# Density of states of the Bethe lattice by recursion and by walk counting

## Model and conventions

I take an infinite connected network in which every site has $z\ge2$ neighbours and no path closes into a ring. This is the Bethe lattice of coordination $z$, and I abbreviate $q=z-1$. Each site carries one orbital $|i\rangle$. The orbitals are orthonormal, the on-site energy is zero, the electrons do not interact, and every bond has the same hopping element $t>0$. The Hamiltonian is

$$H=tA,$$

where the adjacency matrix has $A_{ij}=1$ for neighbours and $A_{ij}=0$ otherwise.

On this lattice the sign of the hopping is a convention. Every site other than a chosen origin $0$ has a single bond leading towards the origin, so I can work outwards and choose the phase of each orbital to make that element positive.

Each row of $A$ sums to $z$, so $H$ is a bounded self-adjoint operator with $\|H\|\le zt$. The spectral theorem then defines the local density of states at the origin, its moments and its Green function:

$$n(E)=\langle0|\delta(E-H)|0\rangle,\qquad \mu_m=\langle0|H^m|0\rangle=\int E^m\,n(E)\,dE,$$

$$G(\zeta)=\langle0|(\zeta-H)^{-1}|0\rangle=\int\frac{n(E)}{\zeta-E}\,dE,\qquad \operatorname{Im}\zeta>0 .$$

All sites are equivalent, so $n(E)$ is also the density of states per site for one spin direction, normalised to one. I will show in two ways that

$$n(E)=\frac{z\sqrt{4(z-1)t^2-E^2}}{2\pi\,(z^2t^2-E^2)}\quad\text{for }|E|<W,\qquad W=2t\sqrt{z-1}, \tag{1}$$

and that there is no weight at any other energy.

## Route 1: recursion and the continued fraction

### Reducing the tree to a chain

I call shell $\ell$ the set of sites that lie $\ell$ bonds from the origin. Without rings, the path from the origin to any site is unique. A site in shell $\ell\ge1$ therefore has one neighbour in shell $\ell-1$, none in its own shell, and $q$ in shell $\ell+1$. The shell populations are

$$N_0=1,\qquad N_\ell=z\,q^{\ell-1}\quad(\ell\ge1).$$

From each shell I form the normalised symmetric state

$$|\phi_\ell\rangle=\frac1{\sqrt{N_\ell}}\sum_{i\in\text{shell }\ell}|i\rangle .$$

Different shells share no site, so these states are orthonormal, and $|\phi_0\rangle=|0\rangle$.

Now I apply $H$ to $|\phi_\ell\rangle$. A site of shell $\ell+1$ receives the amplitude $t/\sqrt{N_\ell}$ from its one inner neighbour. A site of shell $\ell-1$ receives the same amplitude from each of its $N_\ell/N_{\ell-1}$ outer neighbours. Both contributions are uniform over their shells, which gives

$$H|\phi_\ell\rangle=t\sqrt{\frac{N_{\ell+1}}{N_\ell}}\;|\phi_{\ell+1}\rangle+t\sqrt{\frac{N_\ell}{N_{\ell-1}}}\;|\phi_{\ell-1}\rangle ,$$

with the last term absent for $\ell=0$. This has the form of the Lanczos recursion

$$H|\phi_\ell\rangle=b_{\ell+1}|\phi_{\ell+1}\rangle+a_\ell|\phi_\ell\rangle+b_\ell|\phi_{\ell-1}\rangle ,$$

whose coefficients are fixed by the starting state once I require $b_\ell>0$. I read off

$$a_\ell=0,\qquad b_1^2=zt^2,\qquad b_\ell^2=(z-1)t^2\quad(\ell\ge2). \tag{2}$$

The operator $H$ maps the span of the shell states into itself. Being self-adjoint, it does the same with the orthogonal complement. Since $|0\rangle$ lies in the span, I can compute $G$ on a semi-infinite chain whose first link is $\sqrt z\,t$ and whose other links are all $\sqrt q\,t$.

### Summing the continued fraction

I split the chain into its first site and the remainder, and let $g(\zeta)$ be the Green function at the end site $|\phi_1\rangle$ of the detached remainder. The two parts are joined by the single element $b_1$, so block inversion of $\zeta-H$ gives

$$G(\zeta)=\frac1{\zeta-b_1^2\,g(\zeta)} .$$

Repeating the step generates the continued fraction

$$G(\zeta)=\cfrac{1}{\zeta-\cfrac{zt^2}{\zeta-\cfrac{qt^2}{\zeta-\cfrac{qt^2}{\zeta-\cdots}}}} .$$

The remainder has equal links, so removing its end site leaves a copy of it. Hence

$$g=\frac1{\zeta-qt^2g},\qquad\text{or}\qquad qt^2g^2-\zeta g+1=0 .$$

To choose between the two roots I define $r(\zeta)=\sqrt{\zeta-W}\,\sqrt{\zeta+W}$ with principal square roots and $W^2=4qt^2$. This function is analytic off the segment $[-W,W]$ and behaves as $\zeta$ at infinity. The roots are $(\zeta\pm r)/(2qt^2)$. A diagonal element of the resolvent of a bounded self-adjoint operator is analytic in the upper half plane and decays as $1/\zeta$, which selects

$$g(\zeta)=\frac{\zeta-r(\zeta)}{2qt^2}.$$

I substitute this into $G$ and use $2q-z=z-2$:

$$G(\zeta)=\frac{1}{\zeta-\dfrac{z}{2q}(\zeta-r)}=\frac{2q}{(z-2)\zeta+z\,r(\zeta)}. \tag{3}$$

To move the root into the numerator I multiply above and below by $zr-(z-2)\zeta$. The new denominator is

$$z^2(\zeta^2-4qt^2)-(z-2)^2\zeta^2=4q\,(\zeta^2-z^2t^2),$$

because $z^2-(z-2)^2=4q$. Therefore

$$G(\zeta)=\frac{z\,r(\zeta)-(z-2)\zeta}{2\,(\zeta^2-z^2t^2)}. \tag{4}$$

### Going to the real axis

The Stieltjes inversion formula gives $n(E)=-\pi^{-1}\operatorname{Im}G(E+i0)$ on any interval where $G$ has a continuous boundary value. For $|E|<W$ my branch has $r(E+i0)=i\sqrt{W^2-E^2}$. The denominator of (4) is real and negative there, since $z^2t^2-W^2=(z-2)^2t^2\ge0$. Taking the imaginary part,

$$n(E)=-\frac1\pi\,\frac{z\sqrt{W^2-E^2}}{2\,(E^2-z^2t^2)}=\frac{z\sqrt{W^2-E^2}}{2\pi\,(z^2t^2-E^2)},$$

which is (1).

I still have to exclude discrete levels. For real $|E|>W$ the root is $r=\operatorname{sgn}(E)\sqrt{E^2-W^2}$. The two terms in the denominator of (3) then cannot have opposite signs, and the second does not vanish, so $G$ is real and finite. In particular, the apparent poles of (4) at $E=\pm zt$ cancel for $z>2$: there $r=\pm(z-2)t$, and the numerator vanishes too.

A level at a band edge would carry the weight $\lim_{\eta\to0^+}i\eta\,G(\pm W+i\eta)$. For $z>2$, equation (3) is finite at the edges, and for $z=2$ it grows as $\eta^{-1/2}$. The limit is zero in both cases, so the band (1) holds all the weight.

## Route 2: walk counting and Chebyshev moments

### Bounding the spectrum

I start again from $H=tA$ and take no result from Route 1. To expand in Chebyshev polynomials I first need an interval that contains the spectrum. On each bond let $i$ be the end nearer the origin and $j$ the farther end. For any normalisable state $\psi$, the inequality of the arithmetic and geometric means gives

$$2|\psi_i||\psi_j|\le q^{-1/2}|\psi_i|^2+q^{1/2}|\psi_j|^2 .$$

I sum this over all bonds. A site other than the origin is the far end of one bond and the near end of $q$ bonds, so it collects the coefficient $q^{1/2}+q\cdot q^{-1/2}=2\sqrt q$. The origin collects $z/\sqrt q$, which does not exceed $2\sqrt q$ when $z\ge2$. Thus

$$|\langle\psi|A|\psi\rangle|\le2\sqrt q\,\langle\psi|\psi\rangle ,$$

and the scaled operator $X=A/(2\sqrt q)=H/W$ has its spectrum in $[-1,1]$.

I can therefore write $E=W\cos\theta$ with $0\le\theta\le\pi$ and describe the spectral weight by a distribution $\rho(\theta)$ normalised to one. The Chebyshev polynomials of the first kind obey $T_m(\cos\theta)=\cos m\theta$, so the Chebyshev moments are the cosine coefficients of $\rho$:

$$\tau_m=\langle0|T_m(X)|0\rangle=\int_0^\pi\rho(\theta)\cos m\theta\,d\theta .$$

### Walks that do not turn back

The element $(A^m)_{ij}$ counts all walks of $m$ steps from $i$ to $j$. I call a walk non-backtracking if no step reverses the step just before it, and I let $(C_m)_{ij}$ count such walks. By definition $C_0=1$ and $C_1=A$.

The product $C_mA$ counts non-backtracking walks of $m$ steps followed by one unrestricted step. If that last step is not a reversal, the whole walk is counted by $C_{m+1}$. If it is a reversal, the walk consists of a non-backtracking walk of $m-1$ steps to $j$ and an excursion from $j$ along one bond and back. For $m=1$ the excursion can use any of the $z$ bonds. For $m\ge2$ it must avoid the bond by which the walk arrived, which leaves $q$ choices. Hence

$$C_2=A^2-z,\qquad C_{m+1}=C_mA-q\,C_{m-1}\quad(m\ge2). \tag{5}$$

Each $C_m$ is thus a polynomial in $A$ of degree $m$ with leading coefficient one.

To solve (5) I use the Chebyshev polynomials of the second kind, defined by $U_{-1}=0$, $U_0=1$ and $U_{m+1}(x)=2xU_m(x)-U_{m-1}(x)$. With $A=2\sqrt q\,X$, the matrices $q^{-m/2}C_m$ obey this same recurrence for $m\ge2$. The combination that fits the starting values is

$$C_m=q^{m/2}\left[U_m(X)-\frac1q\,U_{m-2}(X)\right]\qquad(m\ge1). \tag{6}$$

For $m=1$ the right side is $2\sqrt q\,X=A$. For $m=2$ it is $q(4X^2-1)-1=A^2-z$. The recurrence then establishes (6) for all higher $m$.

### The moments

Let $c_m=(C_m)_{00}$ be the number of non-backtracking walks that return to the origin after $m$ steps, and let $u_m=\langle0|U_m(X)|0\rangle$. The diagonal element of (6) reads

$$u_m=\frac{u_{m-2}}q+\frac{c_m}{q^{m/2}},\qquad u_{-1}=0,\quad u_0=1 .$$

A non-backtracking walk that revisits a site has gone round a ring. The Bethe lattice has none, so $c_m=0$ for every $m\ge1$. It follows that $u_{2k}=q^{-k}$ and that the odd $u_m$ vanish.

The identity $2T_m=U_m-U_{m-2}$, valid for $m\ge1$, now gives every Chebyshev moment:

$$\tau_0=1,\qquad \tau_{2k-1}=0,\qquad \tau_{2k}=\frac{q^{-k}-q^{-(k-1)}}2=-\frac{q-1}{2q^k}\quad(k\ge1). \tag{7}$$

### Summing the Fourier series

The cosine series with these coefficients is

$$\rho(\theta)=\frac1\pi\left[1+2\sum_{m\ge1}\tau_m\cos m\theta\right]=\frac1\pi\left[1-(q-1)\sum_{k\ge1}q^{-k}\cos2k\theta\right]. \tag{8}$$

For $q=1$ every $\tau_m$ with $m\ge1$ is zero, and $\rho=1/\pi$. For $q>1$ the series converges uniformly, so its sum is a continuous function whose cosine coefficients are (7). By the Weierstrass approximation theorem, polynomials in $\cos\theta$ approximate any continuous function on $[0,\pi]$ uniformly. Two finite measures with the same cosine coefficients therefore coincide. The sum (8) is consequently the whole spectral weight, and there are no discrete levels.

For $q>1$ I evaluate the sum as the real part of a geometric series:

$$\sum_{k\ge1}q^{-k}\cos2k\theta=\operatorname{Re}\frac{e^{2i\theta}}{q-e^{2i\theta}}=\frac{q\cos2\theta-1}{q^2-2q\cos2\theta+1}.$$

The denominator equals $z^2-4q\cos^2\theta$. Over this denominator, the last bracket in (8) has the numerator

$$q^2-2q\cos2\theta+1-(q-1)(q\cos2\theta-1)=q(q+1)(1-\cos2\theta)=2qz\sin^2\theta .$$

So

$$\rho(\theta)=\frac{2qz\sin^2\theta}{\pi\,(z^2-4q\cos^2\theta)},$$

which also reproduces $1/\pi$ at $q=1$.

To return to energy I divide by $|dE/d\theta|=W\sin\theta$ and insert $4q\cos^2\theta=E^2/t^2$ and $W\sin\theta=\sqrt{W^2-E^2}$:

$$n(E)=\frac{2qzt^2}{\pi W^2}\,\frac{\sqrt{W^2-E^2}}{z^2t^2-E^2}=\frac{z\sqrt{W^2-E^2}}{2\pi\,(z^2t^2-E^2)} .$$

This is (1) again. The density is positive throughout $|E|<W$, so the bound I started from is attained and $\pm W$ are the band edges.

## Limits and shape

At $z=2$ the lattice is the infinite chain. The denominator of (1) is then proportional to the square of the root in the numerator, and

$$n(E)=\frac1{\pi\sqrt{4t^2-E^2}} .$$

For large $z$ I hold the second moment $\sigma^2=zt^2$ fixed, so that the band keeps a finite width. Then

$$n(E)=\frac{\sqrt{4(1-1/z)\sigma^2-E^2}}{2\pi\,(\sigma^2-E^2/z)}\;\longrightarrow\;\frac{\sqrt{4\sigma^2-E^2}}{2\pi\sigma^2},$$

a semicircle of radius $2\sigma$. In this limit all the links in (2) tend to $\sigma$, and $G$ tends to $g$.

For every $z>2$ the denominator of (1) is positive at the edges, so the density vanishes there as a square root. Inside the band,

$$\frac{d\ln n}{d(E^2)}=\frac{(8q-z^2)t^2-E^2}{2\,(W^2-E^2)(z^2t^2-E^2)} .$$

For $3\le z\le6$ I have $8q>z^2$, so there are two maxima at $E=\pm t\sqrt{8q-z^2}$ with a minimum between them. For $z\ge7$ there is a single maximum at $E=0$.

Compared with the semicircle of the same second moment $\sigma^2=zt^2$, the density (1) for $z=3$, $4$ and $7$ has a narrower band and is lower at the centre, as the plot of $\sigma\,n(E)$ against $E/\sigma$ shows. The two maxima are sharp for $z=3$, weaker for $z=4$, and have merged into one flat top for $z=7$. As $z$ grows, the band edges at $\pm2\sigma\sqrt{1-1/z}$ move out towards $\pm2\sigma$.

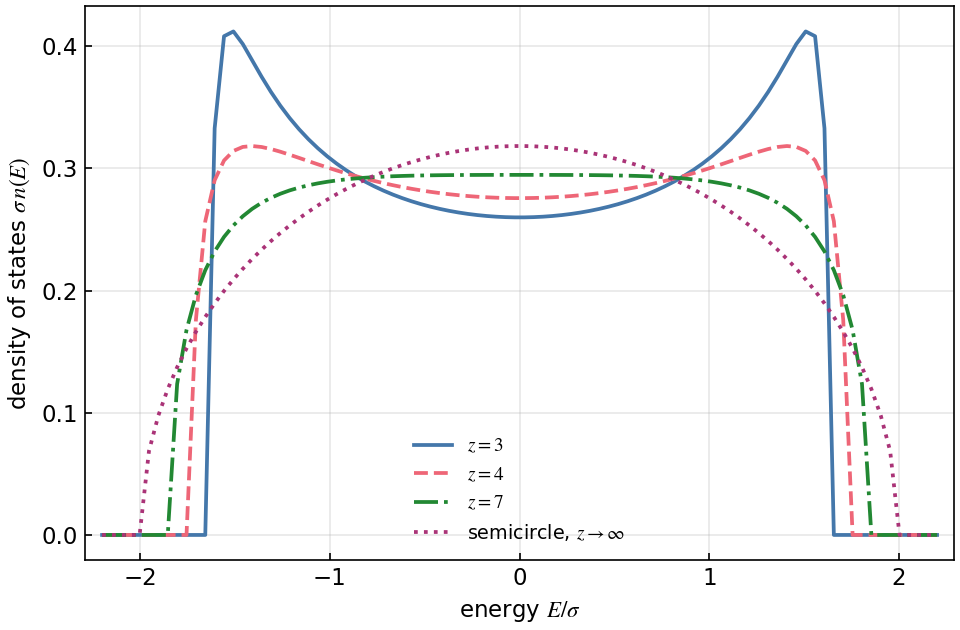

## The fourfold lattice compared with diamond

### One orbital per site

I take the Bethe lattice with $z=4$ as a model of amorphous Si that keeps the fourfold coordination and discards the rings. Equation (1) puts its band edges at $|E|/t$ = 3.46 and its maxima at $|E|/t$ = 2.83. The dimensionless density $t\,n(E)$ is 0.159 at the maxima and 0.138 at the centre.

For comparison I put the same Hamiltonian on the diamond structure. The bonds leaving one sublattice are four tetrahedral vectors $\mathbf d_j$, and those leaving the other are $-\mathbf d_j$. Bloch's theorem gives the energies

$$E(\mathbf K)=\pm t\,\Bigl|\sum_{j=1}^4e^{i\mathbf K\cdot\mathbf d_j}\Bigr| .$$

The three relative phases can be chosen independently. The modulus is 4 when the phases agree and zero when they cancel in pairs, so the spectrum fills $[-4t,4t]$. The Bethe band is narrower by the factor $\sqrt3/2$.

To compare moments I count closed walks in diamond. Steps alternate between the sets $\mathbf d_j$ and $-\mathbf d_j$, so odd moments vanish. Every linear relation among the four vectors is a multiple of $\sum_j\mathbf d_j=0$. A walk of $2k$ steps therefore closes if and only if each $\mathbf d_j$ occurs as often as $-\mathbf d_j$, and

$$\frac{\mu_{2k}}{t^{2k}}=\sum_{k_1+k_2+k_3+k_4=k}\left(\frac{k!}{k_1!\,k_2!\,k_3!\,k_4!}\right)^2 .$$

For $k=1,2,3$ the sums are $4$, then $4+6\cdot2^2$, then $4+12\cdot3^2+4\cdot6^2$.

Both lattices have even densities of states, so both have $a_\ell=0$. The squared norms of $H|0\rangle$, $H^2|0\rangle$ and $H^3|0\rangle$ in the Lanczos basis are then

$$\mu_2=b_1^2,\qquad \mu_4=b_1^2(b_1^2+b_2^2),\qquad \mu_6=b_1^2\left[(b_1^2+b_2^2)^2+b_2^2b_3^2\right].$$

I use these relations forwards for the Bethe lattice, starting from (2), and backwards for diamond, starting from the walk counts.

| Quantity | Bethe lattice, $z=4$ | Diamond structure |
|---|---|---|
| $\mu_2/t^2$ | 4 | 4 |
| $\mu_4/t^4$ | 28 | 28 |
| $\mu_6/t^6$ | 232 | 256 |
| $b_1^2/t^2$ | 4 | 4 |
| $b_2^2/t^2$ | 3 | 3 |
| $b_3^2/t^2$ | 3 | 5 |

Route 2 identifies the difference. In a network of coordination $z$ whose shortest rings have $p$ bonds, $c_m=0$ for $1\le m<p$. The number $c_p$ is twice the number of those rings through the origin, one walk for each direction. Since $C_m$ has leading coefficient one, the moments below order $p$ equal those of the Bethe lattice, and $\mu_p$ exceeds its Bethe value by $c_pt^p$. The table thus gives $c_6$ = 24 for diamond, or 12 six-membered rings through each site.

### Four hybrids per atom

To carry the band edges over to a model with a gap, I give each atom four orthonormal $sp^3$ hybrids of zero diagonal energy, one for each bond. The matrix element is $-V_1$ between hybrids of the same atom and $-V_2$ between the two hybrids of a bond, with $V_2>2V_1>0$. Let $|s_i\rangle$ be half the sum of the four hybrids of atom $i$, let $P$ project onto these states, and let $S$ exchange the two hybrids of every bond. Then

$$H_{\rm hyb}=V_1(1-4P)-V_2S,\qquad S^2=1,\qquad \langle s_i|S|s_j\rangle=\tfrac14A_{ij}.$$

I treat each spectral value $\lambda$ of $A$ separately. A combination $|s\rangle$ of the $|s_i\rangle$ that belongs to $\lambda$ obeys $PS|s\rangle=(\lambda/4)|s\rangle$, so

$$(H_{\rm hyb}-V_1)|s\rangle=-4V_1|s\rangle-V_2S|s\rangle,\qquad (H_{\rm hyb}-V_1)S|s\rangle=-(V_1\lambda+V_2)|s\rangle .$$

The determinant of this pair of equations gives two branches, each with one state per atom:

$$\varepsilon_\pm(\lambda)=-V_1\pm\sqrt{4V_1^2+V_2^2+V_1V_2\lambda}.$$

On states orthogonal to all $|s_i\rangle$ and $S|s_i\rangle$, the projector vanishes and the energy is $V_1\mp V_2$ for $S=\pm1$. The space with $S=+1$ holds two states per atom. The combinations $(1+S)|s_i\rangle$ account for one, which leaves one in the flat level at $V_1-V_2$.

Because $|\lambda|\le4$, the lower branch lies at or below this level and the upper branch lies above it. Four electrons per atom, with spin, fill the lower branch and the flat level. The gap to the bottom of the upper branch is

$$\Delta=V_2-2V_1+\sqrt{4V_1^2+V_2^2+V_1V_2\lambda_{\min}} .$$

Diamond has $\lambda_{\min}=-4$, so $\Delta=2(V_2-2V_1)$. The Bethe lattice has $\lambda_{\min}=-2\sqrt3$ by (1), so its gap is larger.

I assume $V_1$ = 1.5 eV as a model parameter. I fix $V_2$ by equating the diamond-structure gap to the compiled fundamental gap of Si, 1.12 eV at 300 K (Wing 2021), which gives $V_2$ = 3.56 eV. With the same two parameters, the ring-free network has a gap of 2.34 eV. This value rests on the assumed $V_1$ and belongs to the model, not to amorphous Si as a material.

## What each route assumes

### Premises common to both

Both routes use one orthonormal orbital per site, equal on-site energies, nearest-neighbour hopping of one magnitude, independent electrons, the same coordination $z\ge2$ at every site, and the absence of rings. Both rest on the spectral theorem for a bounded self-adjoint operator.

Both also refer to a site of the infinite lattice. A finite cluster made of shells $0$ to $L$ has the correct moments at its centre up to order $2L+1$, because a closed walk of that length cannot leave it. Its site average is different. A tree of $N$ sites has $N-1$ bonds, so the averaged second moment is $2t^2(N-1)/N$, which tends to $2t^2$ instead of $zt^2$. For $z>2$, equation (1) is therefore not the limit of the site-averaged densities of such clusters.

### Route 1

The recursion route uses the geometry through the shells. Every site of a shell must have the same numbers of inner and outer neighbours, and none within the shell, for the symmetric states to obey the recursion with $a_\ell=0$. The closed form needs, in addition, that $b_\ell$ be constant from $\ell=2$ onwards, since this makes the remainder of the chain a copy of itself.

The analytic premises are the decay $g\sim1/\zeta$, which selects the branch, and Stieltjes inversion. The band edges are not needed in advance: they emerge as the branch points of $g$. Discrete levels have to be excluded by a separate inspection of the denominator.

Diamond violates the premise of constant coefficients at $b_3$, as the table shows. If I keep its $b_1$ and $b_2$ and set all later coefficients equal to $b_2$, I recover (2), and hence the Bethe density of states with $z=4$.

### Route 2

The walk-counting relations (5) and (6) need uniform coordination and hold with or without rings. The absence of rings enters at two separate places. It gives each site a single bond towards the origin, which yields the bound $\|H\|\le W$, and it sets every $c_m$ with $m\ge1$ to zero.

The analytic premise is that a measure on a bounded interval is determined by its moments, which I obtained from the Weierstrass theorem. No complex energy or choice of branch is involved, and the uniform convergence of (8) excludes discrete levels. In exchange, the interval containing the spectrum has to be established before the series is written.

Diamond violates both consequences of the absence of rings: $c_6$ is not zero, and the spectrum extends to $4t>W$. The polynomial $T_{2k}(E/W)$ is at least $-1$ for all real $E$ and grows without bound with $k$ for $|E|>W$. The moments $\tau_{2k}$ of diamond therefore diverge on the scale $W$, and a Chebyshev expansion of its density of states needs an interval that contains $[-4t,4t]$.